# Margin comments on the Kingman bound for a single-wafer etcher

**On the statement.** A plasma etcher processes one wafer at a time, first come, first served. Wafer $n$ occupies it for a time $S_n$, which depends on the recipe, and wafer $n+1$ arrives a time $A_n$ after wafer $n$. The queue time $W_n$ runs from arrival to the start of processing. With arrival rate $r=1/E[A]$, utilisation $u=rE[S]<1$ and finite variances $v_a$ of $A$ and $v_s$ of $S$, the claim is

$$W_q\le\frac{r\,(v_a+v_s)}{2(1-u)} .$$

The $A_n$ are independent with one common law, the $S_n$ likewise, and the two sequences are independent of each other. Wafer 1 finds the tool free, and $W_q$ is the mean of the limiting law of $W_n$ as $n\to\infty$.

**On the one variable that matters.** Put $X_n=S_n-A_n$. Then

$$E[X]=-d,\qquad d=\frac{1-u}{r}>0,\qquad \operatorname{Var}X=v_a+v_s\equiv\sigma^2,\qquad E[X^2]=\sigma^2+d^2 .$$

The claim therefore reads $W_q\le\sigma^2/(2d)$. Both derivations aim at this form.

**On "recipe-dependent".** If recipe $j$ has share $w_j$, mean time $m_j$ and variance $v_j$, then $E[S^2]=\sum_j w_j(v_j+m_j^2)$. Subtracting the square of $m=\sum_j w_jm_j$ gives

$$v_s=\sum_j w_jv_j+\sum_j w_j(m_j-m)^2 .$$

The spread between recipes thus enters $v_s$ even if each recipe has a fixed duration.

## First derivation: squares of successive waits

**Where the recursion comes from.** Wafer $n$ leaves the tool a time $W_n+S_n$ after its own arrival. Wafer $n+1$ arrives a time $A_n$ after that same moment. Its wait, and the idle time of the tool just before its arrival, are

$$W_{n+1}=\max(0,\,W_n+X_n),\qquad I_n=\max(0,\,-W_n-X_n).$$

**Why a limit can be taken.** Since $W_1=0$, we have $W_2\ge W_1$. The map $w\mapsto\max(0,w+X)$ is nondecreasing, and each new $X_n$ has the same law and is independent of $W_n$. By induction, $P(W_n>x)$ does not decrease with $n$, for every $x\ge0$. Hence $E[W_n]$ and $E[W_n^2]$ do not decrease either. Both are finite at each $n$, because $W_n\le S_1+\dots+S_{n-1}$.

**Squaring without assuming a steady second moment.** The definitions give $W_{n+1}-I_n=W_n+X_n$ and $W_{n+1}I_n=0$. Squaring,

$$W_{n+1}^2+I_n^2=W_n^2+2W_nX_n+X_n^2 .$$

Since $W_n$ and $X_n$ are independent, the means satisfy

$$E[W_{n+1}^2]-E[W_n^2]=-2d\,E[W_n]+\sigma^2+d^2-E[I_n^2].$$

The left side is at least zero by the ordering just shown. It need not be set equal to zero, so a finite second moment of the limiting wait is not required.

**Where the $d^2$ goes.** The mean of the unsquared relation is

$$E[I_n]=d+E[W_{n+1}]-E[W_n]\ge d .$$

Therefore $E[I_n^2]\ge(E[I_n])^2\ge d^2$, and

$$0\le-2d\,E[W_n]+\sigma^2,\qquad\text{so}\qquad E[W_n]\le\frac{\sigma^2}{2d}\quad\text{for every }n .$$

**Passing to the limit.** By Markov's inequality, $P(W_n>x)\le\sigma^2/(2dx)$ for all $n$. The increasing tails therefore converge to the tail of a proper probability law. Monotone convergence in $E[W_n]=\int_0^\infty P(W_n>x)\,dx$ gives $W_q\le\sigma^2/(2d)$, which is the claim.

## Second derivation: the maximum of a random walk

**The wait as a maximum.** For each $j\le n+1$, wafer $n+1$ cannot start before the arrival of wafer $j$ plus the process times of wafers $j,\dots,n$. Equality holds if $j$ is the latest wafer, up to and including $n+1$, that did not wait, because the tool has then run without a break since that arrival. Subtracting the arrival time of wafer $n+1$ gives

$$W_{n+1}=\max_{1\le j\le n+1}\sum_{l=j}^{n}X_l ,$$

with the empty sum equal to zero. Reversing the order of the steps leaves their joint law unchanged. So $W_{n+1}$ has the law of $\max_{0\le k\le n}Z_k$, where $Z_0=0$ and $Z_k=X_1+\dots+X_k$. By the strong law of large numbers $Z_k\to-\infty$. The maximum $M=\max_{k\ge0}Z_k$ is therefore finite, and $W_q=E[M]$ by monotone convergence.

**Counting steps before the first negative value.** Let $N$ be the first $k\ge1$ with $Z_k<0$, let $G=-Z_N$, and define

$$B(t)=E\sum_{k=0}^{N-1}e^{\mathrm i tZ_k}.$$

The event $k<N$ is the event $Z_1,\dots,Z_k\ge0$. Reversing the first $k$ steps turns it into the event that $Z_k$ is at least as large as every earlier value, and leaves $Z_k$ itself unchanged.

Now let $k$ be the last time at which the walk equals $M$. Then $Z_k$ is at least as large as all earlier values, and all later values lie below it. The second condition involves later steps alone and has a probability $q=P(Z_l<0\text{ for all }l\ge1)$. Summing over $k$,

$$E[e^{\mathrm i tM}]=q\,B(t),\qquad 1=q\,E[N],$$

where the second relation is the case $t=0$. It shows that $q>0$ and that $E[N]=1/q$ is finite.

**The telescoping sum.** Write $\varphi(t)=E[e^{\mathrm i tX}]$. Whether $k<N$ is decided by the first $k$ steps, so step $k+1$ is independent of it. Hence

$$[1-\varphi(t)]\,B(t)=E\sum_{k=0}^{N-1}\left(e^{\mathrm i tZ_k}-e^{\mathrm i tZ_{k+1}}\right)=1-E[e^{-\mathrm i tG}].$$

The sum is bounded in modulus by $2N$, which justifies the rearrangement. It follows that

$$E[e^{\mathrm i tM}]=q\,\frac{1-E[e^{-\mathrm i tG}]}{1-\varphi(t)} .$$

**Expanding the ratio.** Let $g_1=E[G]$ and $g_2=E[G^2]$. Because $Z_{N-1}\ge0$, we have $G\le-X_N$. Wald's identity then gives $g_2\le E\sum_{k=1}^{N}X_k^2=E[N]\,E[X^2]<\infty$, and also $g_1=d\,E[N]$. To second order in $t$,

$$1-E[e^{-\mathrm i tG}]=\mathrm i t\left(g_1-\tfrac12\mathrm i tg_2\right)+o(t^2),\qquad 1-\varphi(t)=\mathrm i t\left(d-\tfrac12\mathrm i tE[X^2]\right)+o(t^2).$$

Since $qg_1/d=1$,

$$E[e^{\mathrm i tM}]=1+\mathrm i t\,C+o(t),\qquad C=\frac{E[X^2]}{2d}-\frac{g_2}{2g_1}.$$

**Reading off the mean without presuming it finite.** The imaginary part gives $E[\sin tM]=Ct+o(t)$. Integrating from $0$ to $t$ and dividing by $t^2$,

$$E\left[\frac{1-\cos tM}{t^2M}\right]\to\frac C2\qquad(t\to0^+),$$

where the fraction is set to zero at $M=0$. It is nonnegative and tends to $M/2$, so Fatou's lemma gives $E[M]\le C$. The mean is thus finite, and differentiating the characteristic function at $t=0$ then gives $E[M]=C$.

**The last inequality.** We have $g_2\ge g_1^2$, and $g_1=d\,E[N]\ge d$ because $N\ge1$. Hence $g_2/(2g_1)\ge g_1/2\ge d/2$, and

$$W_q=C\le\frac{\sigma^2+d^2}{2d}-\frac d2=\frac{\sigma^2}{2d}=\frac{r(v_a+v_s)}{2(1-u)} .$$

## A model etcher with two recipes

**Putting numbers in.** Take an assumed time unit $\tau=$ 40 s. A short recipe lasts $\tau$ and a long one $3\tau$, the long one with assumed probability 0.7. Arrival gaps are $2\tau$ or $4\tau$, the longer with assumed probability 0.4. The utilisation is 0.857, and the bound is 90 s.

The steps $X/\tau$ are $+1$, $-1$ and $-3$, with probabilities $f_1=$ 0.420, $f_2=$ 0.460 and $f_3=$ 0.120. Let $p$ be the probability that the walk ever gains one unit. The walk rises by single units, so $P(M\ge k\tau)=p^k$ and $W_q=\tau p/(1-p)$. Conditioning on the first step,

$$p=f_1+f_2p^2+f_3p^4 .$$

The right side minus $p$ is convex, positive at $p=0$ and zero at $p=1$, where its slope is $d/\tau>0$. It therefore has one root between 0 and 1. This root is the required one, since a finite $M$ implies $p<1$. Its value is 0.603, so the mean queue time of the model is 60.8 s. The bound exceeds it by 29.2 s, which is the discarded amount $g_2/(2g_1)-d/2$.

The mean queue time of the model is plotted with its bound against the probability of the long recipe, for $\tau=$ 40 s and a probability 0.4 of the longer arrival gap. Both curves rise ever more steeply as long recipes become more frequent. The bound stays above the model value throughout, but its excess becomes a smaller fraction of the wait.

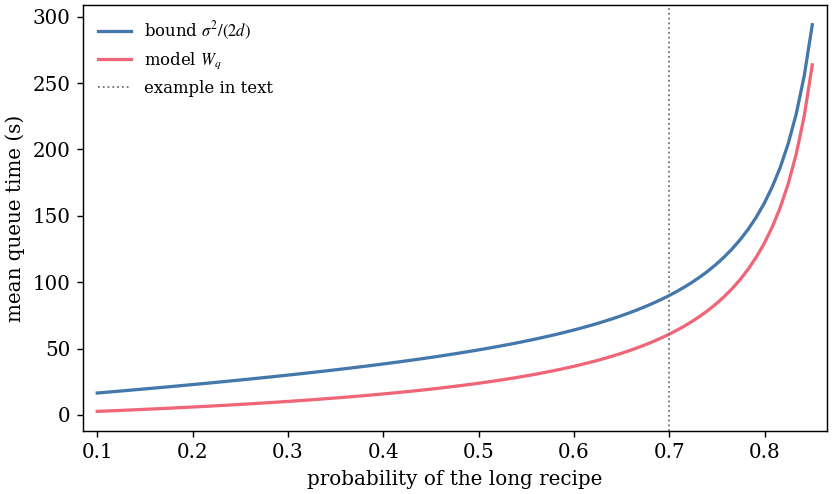

## What each route assumes

**Shared premises.** Both routes use one tool, first-come first-served order, independent and identically distributed steps $X_n$, finite variances, $u<1$ and an empty start. The independence of $A_n$ from $S_n$ enters through $\operatorname{Var}X=v_a+v_s$. If each pair were correlated while different pairs stayed independent, both proofs would give the bound with $\sigma^2=v_a+v_s-2\operatorname{Cov}(A,S)$.

**First route.** Independence enters through $E[W_nX_n]=-d\,E[W_n]$, and the common law of the steps through the ordering of the waits. Finite second moments of $A$ and $S$ suffice, and the limiting law is obtained from the bound itself.

**Second route.** Independence and the common law enter through the reversal of steps, the strong law and the separation of the walk at its last maximum. Finite second moments again suffice. In return, this route gives the equality $W_q=C$ before any term is discarded.